# Second RPA as a frequency-dependent kernel: what does the subtraction restore?

## Question

With a Hartree–Fock $2s^2$ reference for the Be atom, the $2p^2$ states are double excitations, so the RPA matrix has no row for them. Second RPA (SRPA) adds the two-particle–two-hole (2p2h) space to the particle–hole (1p1h) space. I have read that folding the new states away leaves a frequency-dependent matrix $A(\omega)$, that this keeps the energy-weighted sum rule but can destroy stability, and that the cure is to subtract the zero-frequency value of the new term.

How can extra states spoil stability while leaving the sum rule untouched? What does the subtraction restore, and does the sum rule survive it? Is there a model small enough to solve by hand?

## Answer

The sum rule is fixed by the kernel at infinite frequency, whereas stability and the static polarisability are fixed by the kernel at zero frequency. SRPA agrees with RPA at the first point and subtracted SRPA at the second, so the subtraction changes the sum rule. One single and one double excitation are enough to show all of this.

### 1. Conventions

Set $\hbar=1$ and take real orbitals. The Hamiltonian $H$ has at most two-body terms, and $|0\rangle$ is a closed-shell Hartree–Fock determinant of energy $E_0$. The operators $Q_\mu^\dagger$ create orthonormal single and double excitations $|\mu\rangle$. SRPA is defined by the matrices

$$\mathcal A_{\mu\nu}=\langle\mu|H-E_0|\nu\rangle,\qquad \mathcal B_{\mu\nu}=\langle0|Q_\mu Q_\nu H|0\rangle .$$

A two-body Hamiltonian excites at most two electrons out of $|0\rangle$, so $\mathcal B_{\mu\nu}$ vanishes unless both indices are singles. With block labels 1 for 1p1h and 2 for 2p2h,

$$\mathcal A=\begin{pmatrix}A_{11}&A_{12}\\A_{21}&A_{22}\end{pmatrix},\qquad \mathcal B=\begin{pmatrix}B&0\\0&0\end{pmatrix}.$$

"RPA" below means these equations without the 2p2h space, with exchange included.

Let $F$ be a real, Hermitian one-body operator. It does not connect $|0\rangle$ to a double, so its vector of matrix elements is $g=(f,0)^T$, with $f_\mu=\langle\mu|F|0\rangle$ for the singles. A weak perturbation $-\lambda F\cos\omega t$ induces $\delta\langle F\rangle=\alpha(\omega)\lambda\cos\omega t$, where

$$\begin{pmatrix}\mathcal A-\omega&\mathcal B\\\mathcal B&\mathcal A+\omega\end{pmatrix}\begin{pmatrix}X\\Y\end{pmatrix}=\begin{pmatrix}g\\g\end{pmatrix},\qquad \alpha=g^T(X+Y).\tag{1}$$

Put $P=\mathcal A+\mathcal B$ and $K=\mathcal A-\mathcal B$. The sum and difference of the two rows are $P(X+Y)-\omega(X-Y)=2g$ and $K(X-Y)=\omega(X+Y)$. Eliminating $X-Y$ gives

$$\alpha(\omega)=2g^T(KP-\omega^2)^{-1}Kg .\tag{2}$$

The squared excitation energies $\Omega_n^2$ are therefore the eigenvalues of $KP$. Write the pole expansion as $\alpha=\sum_n 2w_n/(\Omega_n^2-\omega^2)$, which defines the energy-weighted strengths $w_n$. Their sum $m_1$ and the static polarisability follow from the two ends of (2):

$$m_1=-\tfrac12\lim_{\omega\to\infty}\omega^2\alpha(\omega)=g^TKg,\qquad \alpha(0)=2g^TP^{-1}g .\tag{3}$$

The matrix in (1) at $\omega=0$ is the stability matrix. We call the problem **stable** when it is positive definite, which is equivalent to both $P$ and $K$ being positive definite. Then $KP$ is similar to the positive definite matrix $K^{1/2}PK^{1/2}$, and every $\Omega_n^2$ is positive.

### 2. A two-state model of the Be valence shell

Freeze the $1s^2$ core and take a spin-free, rotationally invariant Hamiltonian that conserves parity. The configuration $2p^2$ has even parity and the terms $^1S$, $^3P$ and $^1D$. It cannot mix with the odd single excitation $2s\to2p$, but its $^1D$ term can mix with $2s\to3d$.

Choose the quadrupole operator $F=\sum_i r_i^2P_2(\cos\theta_i)$, with $P_2$ the Legendre polynomial. It connects the reference to even $^1D$ states with $M=0$. The model keeps two of them,

$$|1\rangle=|2s3d\;{}^1D\rangle,\qquad |2\rangle=|2p^2\;{}^1D\rangle ,$$

so that each block is a number:

$$A_{11}=a,\qquad B=b,\qquad A_{22}=d,\qquad A_{12}=A_{21}=v .$$

We assume $a>b>0$, $d>0$ and $f\neq0$. Without the double excitation the model is stable, and (2) and (3) give the RPA values

$$\Omega_0^2=a^2-b^2,\qquad \alpha_{\rm RPA}(0)=\frac{2f^2}{a+b},\qquad m_1^{\rm RPA}=f^2(a-b).$$

### 3. Folding

The 2p2h rows of (1) contain neither a source nor $B$. Away from the eigenvalues of $\pm A_{22}$ they give

$$X_2=(\omega-A_{22})^{-1}A_{21}X_1,\qquad Y_2=(-\omega-A_{22})^{-1}A_{21}Y_1 .$$

Inserting these in the 1p1h rows leaves a problem of RPA size,

$$\begin{pmatrix}A(\omega)-\omega&B\\B&A(-\omega)+\omega\end{pmatrix}\begin{pmatrix}X_1\\Y_1\end{pmatrix}=\begin{pmatrix}f\\f\end{pmatrix},\tag{4}$$

$$A(\omega)=A_{11}+\delta A(\omega),\qquad \delta A(\omega)=A_{12}(\omega-A_{22})^{-1}A_{21}.$$

The lower diagonal block carries the opposite frequency. In the model,

$$A(\omega)=a+\frac{v^2}{\omega-d},\qquad A(\infty)=a,\qquad A(0)=a-\sigma,\qquad \sigma\equiv\frac{v^2}{d}.$$

The static kernel is lowered by $\sigma$ for either sign of $v$.

### 4. Closed-form solution

The $2\times2$ matrices are

$$P=\begin{pmatrix}a+b&v\\v&d\end{pmatrix},\qquad K=\begin{pmatrix}a-b&v\\v&d\end{pmatrix},$$

and the trace and determinant of $KP$ are

$$T=a^2-b^2+d^2+2v^2,\qquad \Delta=d^2(a+b-\sigma)(a-b-\sigma).$$

The two roots are

$$\Omega_\pm^2=\tfrac12\left(T\pm\sqrt{T^2-4\Delta}\right).\tag{5}$$

The discriminant equals $(\Omega_0^2-d^2)^2+4v^2[(a+d)^2-b^2]$. It is positive for $v\ne0$, so the two values of $\Omega^2$ are real and do not cross. Inverting the matrix in (2) gives

$$\alpha(\omega)=\frac{2f^2N(\omega^2)}{\omega^4-T\omega^2+\Delta},\qquad N(x)=d^2(a-b-\sigma)-(a-b)x,\tag{6}$$

with the strengths

$$w_\mp=\pm\frac{f^2N(\Omega_\mp^2)}{\Omega_+^2-\Omega_-^2}.\tag{7}$$

**The new state.** The denominator of (6) can be written as

$$(\omega^2-\Omega_0^2)(\omega^2-d^2)-2v^2(\omega^2+ad)+v^4 .$$

For $d\neq\Omega_0$, expand its zeros to order $v^2$. The root $\Omega_D$ that starts from the double and the root $\Omega_S$ that starts from the single are

$$\Omega_D\simeq d+\frac{v^2(a+d)}{d^2-\Omega_0^2},\qquad \Omega_S\simeq\Omega_0+\frac{v^2(\Omega_0^2+ad)}{\Omega_0(\Omega_0^2-d^2)} .$$

To the same order, (7) gives

$$w_D\simeq f^2d\,v^2\,\frac{(a-b+d)^2}{(d^2-\Omega_0^2)^2}.$$

The $2p^2$ state thus appears as a pole of $\alpha$, although $F$ has no matrix element between it and the reference.

**The sum rule.** Because $N$ is linear with slope $-(a-b)$, the two strengths in (7) add up to

$$m_1=w_-+w_+=f^2(a-b)=m_1^{\rm RPA}$$

for any $v$. Whatever strength the $2p^2$ root gains, the other root loses.

**The static response.** The limit $\omega\to0$ of (6) is

$$\alpha(0)=\frac{2f^2}{a+b-\sigma}.\tag{8}$$

**Stability.** Since $d>0$, each of $K$ and $P$ is positive definite precisely when its determinant is positive. These determinants are $d(a-b-\sigma)$ and $d(a+b-\sigma)$, so there are three regimes.

- For $\sigma<a-b$ the problem is stable. The lower root goes to zero as $\sigma$ approaches $a-b$.
- For $a-b<\sigma<a+b$ we have $\Delta<0$. Then $\Omega_-$ is imaginary, and the equations of motion have an exponentially growing solution. The static polarisability diverges at the upper end of this window.
- For $\sigma>a+b$ we have $\Delta>0$ and $T>0$, so both frequencies are real again. However, $K$ and $P$ are both indefinite, $\alpha(0)$ is negative, and $w_-<0$ because $N(x)<0$ for $x>0$.

The sum rule holds in all three regimes. Neither a satisfied sum rule nor a real spectrum therefore proves stability.

### 5. The subtraction

Replace the kernel in both diagonal blocks of (4) by

$$\tilde A(\omega)=A_{11}+\delta A(\omega)-\delta A(0).$$

In the model this is

$$\tilde A(\omega)=a+\frac{\sigma\,\omega}{\omega-d},\qquad \tilde A(0)=a,\qquad \tilde A(\infty)=a+\sigma .$$

The pole at $d$ and its residue $v^2$ are unchanged. Unfolded again, the subtracted problem is SRPA with $a$ replaced by $a+\sigma$, so (5) to (8) apply with that replacement. Three results follow.

**Stability is restored.** The determinants of $K$ and $P$ become $d(a-b)$ and $d(a+b)$, which are positive for any $v$. Both roots are real and positive, and they obey

$$\tilde\Omega_-\tilde\Omega_+=d\,\Omega_0 .$$

**The static polarisability is restored:**

$$\tilde\alpha(0)=\frac{2f^2}{a+b}=\alpha_{\rm RPA}(0).$$

**The energy-weighted sum is raised:**

$$\tilde m_1=f^2(a-b+\sigma)=m_1^{\rm RPA}+f^2\sigma .$$

No other constant shift of $a$ or $b$ can return both the sum rule and the static matrix to their RPA values. The sum rule measures $A(\infty)-b$, the static matrix contains $A(0)-b$, and these two differ by $\sigma$ whatever constants are added.

At weak coupling the shift $\sigma$ is itself of order $v^2$. It therefore changes $\Omega_D$ and $w_D$ at order $v^4$, while it raises $\Omega_S$ already at order $v^2$, by $\sigma\,\partial\Omega_0/\partial a=a\sigma/\Omega_0$.

### 6. Numbers

Take the assumed parameters $a$ = 8 eV, $b$ = 0.5 eV, $d$ = 7 eV and $v$ = 1 eV. The results below belong to this model and are not predictions for the Be atom.

The RPA root is $\Omega_0$ = 7.984 eV. It lies above $d$, so $\Omega_-$ is the root that starts from $2p^2$. The window of imaginary frequency runs from $|v|=\sqrt{d(a-b)}$ = 7.25 eV to $|v|=\sqrt{d(a+b)}$ = 7.71 eV. A second assumed coupling, $v$ = 7.5 eV, is chosen to lie inside it.

In the table, strengths and $m_1$ are divided by $m_1^{\rm RPA}$, and $\alpha(0)$ by $\alpha_{\rm RPA}(0)$, so that $f$ drops out.

| Method | $v$ (eV) | $\Omega_-$ (eV) | $\Omega_+$ (eV) | $w_-$ | $w_+$ | $m_1$ | $\alpha(0)$ |
|---|---|---|---|---|---|---|---|
| RPA | – | – | 7.984 | – | 1 | 1 | 1 |
| SRPA | 1 | 6.377 | 8.607 | 0.221 | 0.779 | 1.000 | 1.017 |
| Subtracted | 1 | 6.415 | 8.712 | 0.203 | 0.816 | 1.019 | 1.000 |
| SRPA | 7.5 | 0.233 $i$ | 15.010 | -0.015 | 1.015 | 1.000 | 18.308 |
| Subtracted | 7.5 | 2.758 | 20.268 | 0.082 | 1.989 | 2.071 | 1.000 |

At the weaker coupling, $\sigma$ = 0.143 eV. SRPA puts 22.1 % of the energy-weighted sum into the $2p^2$ root and raises the static polarisability by 1.7 %. The subtraction removes that rise and increases $m_1$ by 1.9 %. It moves the lower root up by 0.038 eV and the upper root by 0.10 eV.

At the stronger coupling, SRPA has an imaginary root with a negative strength, yet the strengths still add up to the RPA sum. The subtracted problem has two real roots with positive strengths, and its $m_1$ is 2.07 times the RPA value.

The three regimes found from the determinants of $K$ and $P$ appear when the lower root of (5) is plotted against $v$, at fixed $a$ = 8 eV, $b$ = 0.5 eV and $d$ = 7 eV. The SRPA root falls to zero at $v$ = 7.25 eV, is imaginary up to 7.71 eV, and then becomes real again although the problem remains unstable. The subtracted root starts from the same value $d$ but stays real and positive at every coupling.

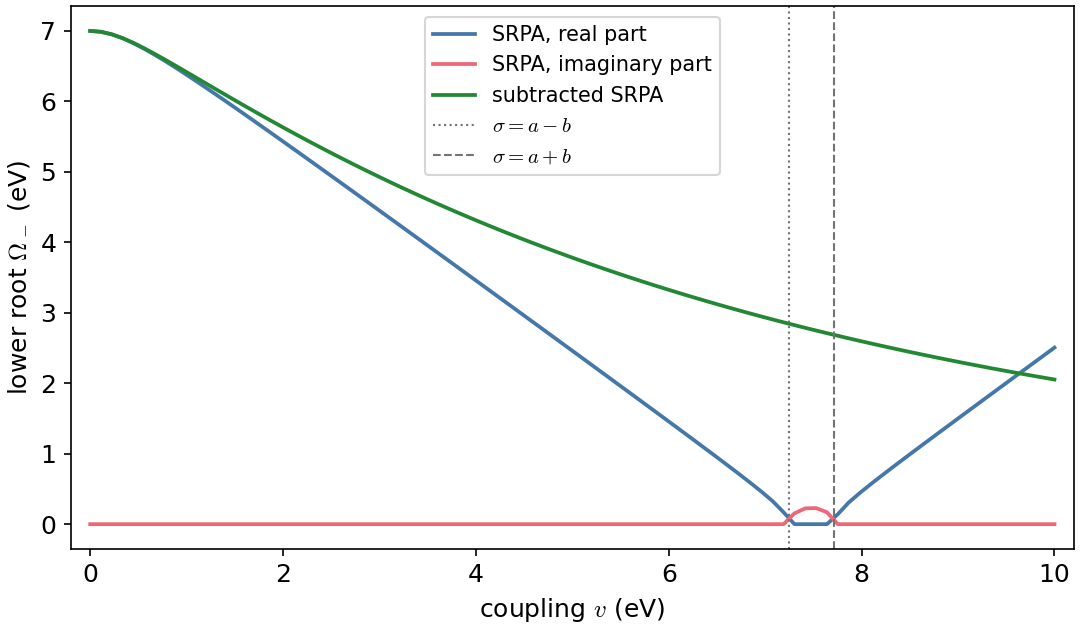

### 7. Comparison with the general statement

Now allow any finite number of singles and doubles. Assume that $A_{22}$ is positive definite and that RPA is stable. The number $\sigma$ becomes the positive semidefinite matrix

$$\Sigma=-\delta A(0)=A_{12}A_{22}^{-1}A_{21}.$$

For a vector $z$ with 1p1h part $x$ and 2p2h part $y$, completing the square gives

$$z^T(\mathcal A\pm\mathcal B)z=x^T(A_{11}\pm B-\Sigma)x+r^TA_{22}\,r,\qquad r=y+A_{22}^{-1}A_{21}x .$$

For each $x$ one can choose $y$ so that $r=0$. Hence SRPA is stable if and only if both matrices $A_{11}\pm B-\Sigma$ are positive definite, that is, if and only if the folded matrix in (4) is positive definite at $\omega=0$.

Eliminating the doubles also shows that the 1p1h block of $P^{-1}$ is $(A_{11}+B-\Sigma)^{-1}$. Since $g$ has no 2p2h part, (3) then gives $\alpha(0)$ and $m_1$. The subtraction replaces $A_{11}$ by $A_{11}+\Sigma$ throughout:

| | RPA | SRPA | Subtracted SRPA |
|---|---|---|---|
| Kernel at $\omega=0$ | $A_{11}$ | $A_{11}-\Sigma$ | $A_{11}$ |
| Kernel at $\omega\to\infty$ | $A_{11}$ | $A_{11}$ | $A_{11}+\Sigma$ |
| Positive definite if stable | $A_{11}\pm B$ | $A_{11}\pm B-\Sigma$ | $A_{11}\pm B$ |
| $\alpha(0)/2$ | $f^T(A_{11}+B)^{-1}f$ | $f^T(A_{11}+B-\Sigma)^{-1}f$ | $f^T(A_{11}+B)^{-1}f$ |
| $m_1$ | $f^T(A_{11}-B)f$ | $f^T(A_{11}-B)f$ | $f^T(A_{11}-B+\Sigma)f$ |

With one state in each block, every entry reduces to the model's result. Inversion reverses the order of positive definite matrices, so a stable SRPA has $\alpha(0)\ge\alpha_{\rm RPA}(0)$, as in (8).

The instability does not require any one coupling to be large. For one single coupled to doubles of energies $d_k$ that do not mix with each other, $\sigma=\sum_k v_k^2/d_k$, and no term of this sum is negative. In the model, 53 such doubles, each with $d$ = 7 eV and $v$ = 1 eV, are enough to push $\sigma$ past $a-b$.

After subtraction, the folded stability matrix and the static polarisability are those of RPA, however many doubles are included. The energy-weighted sum exceeds its RPA value by $f^T\Sigma f=(A_{21}f)^TA_{22}^{-1}(A_{21}f)$, which is positive unless $A_{21}f=0$.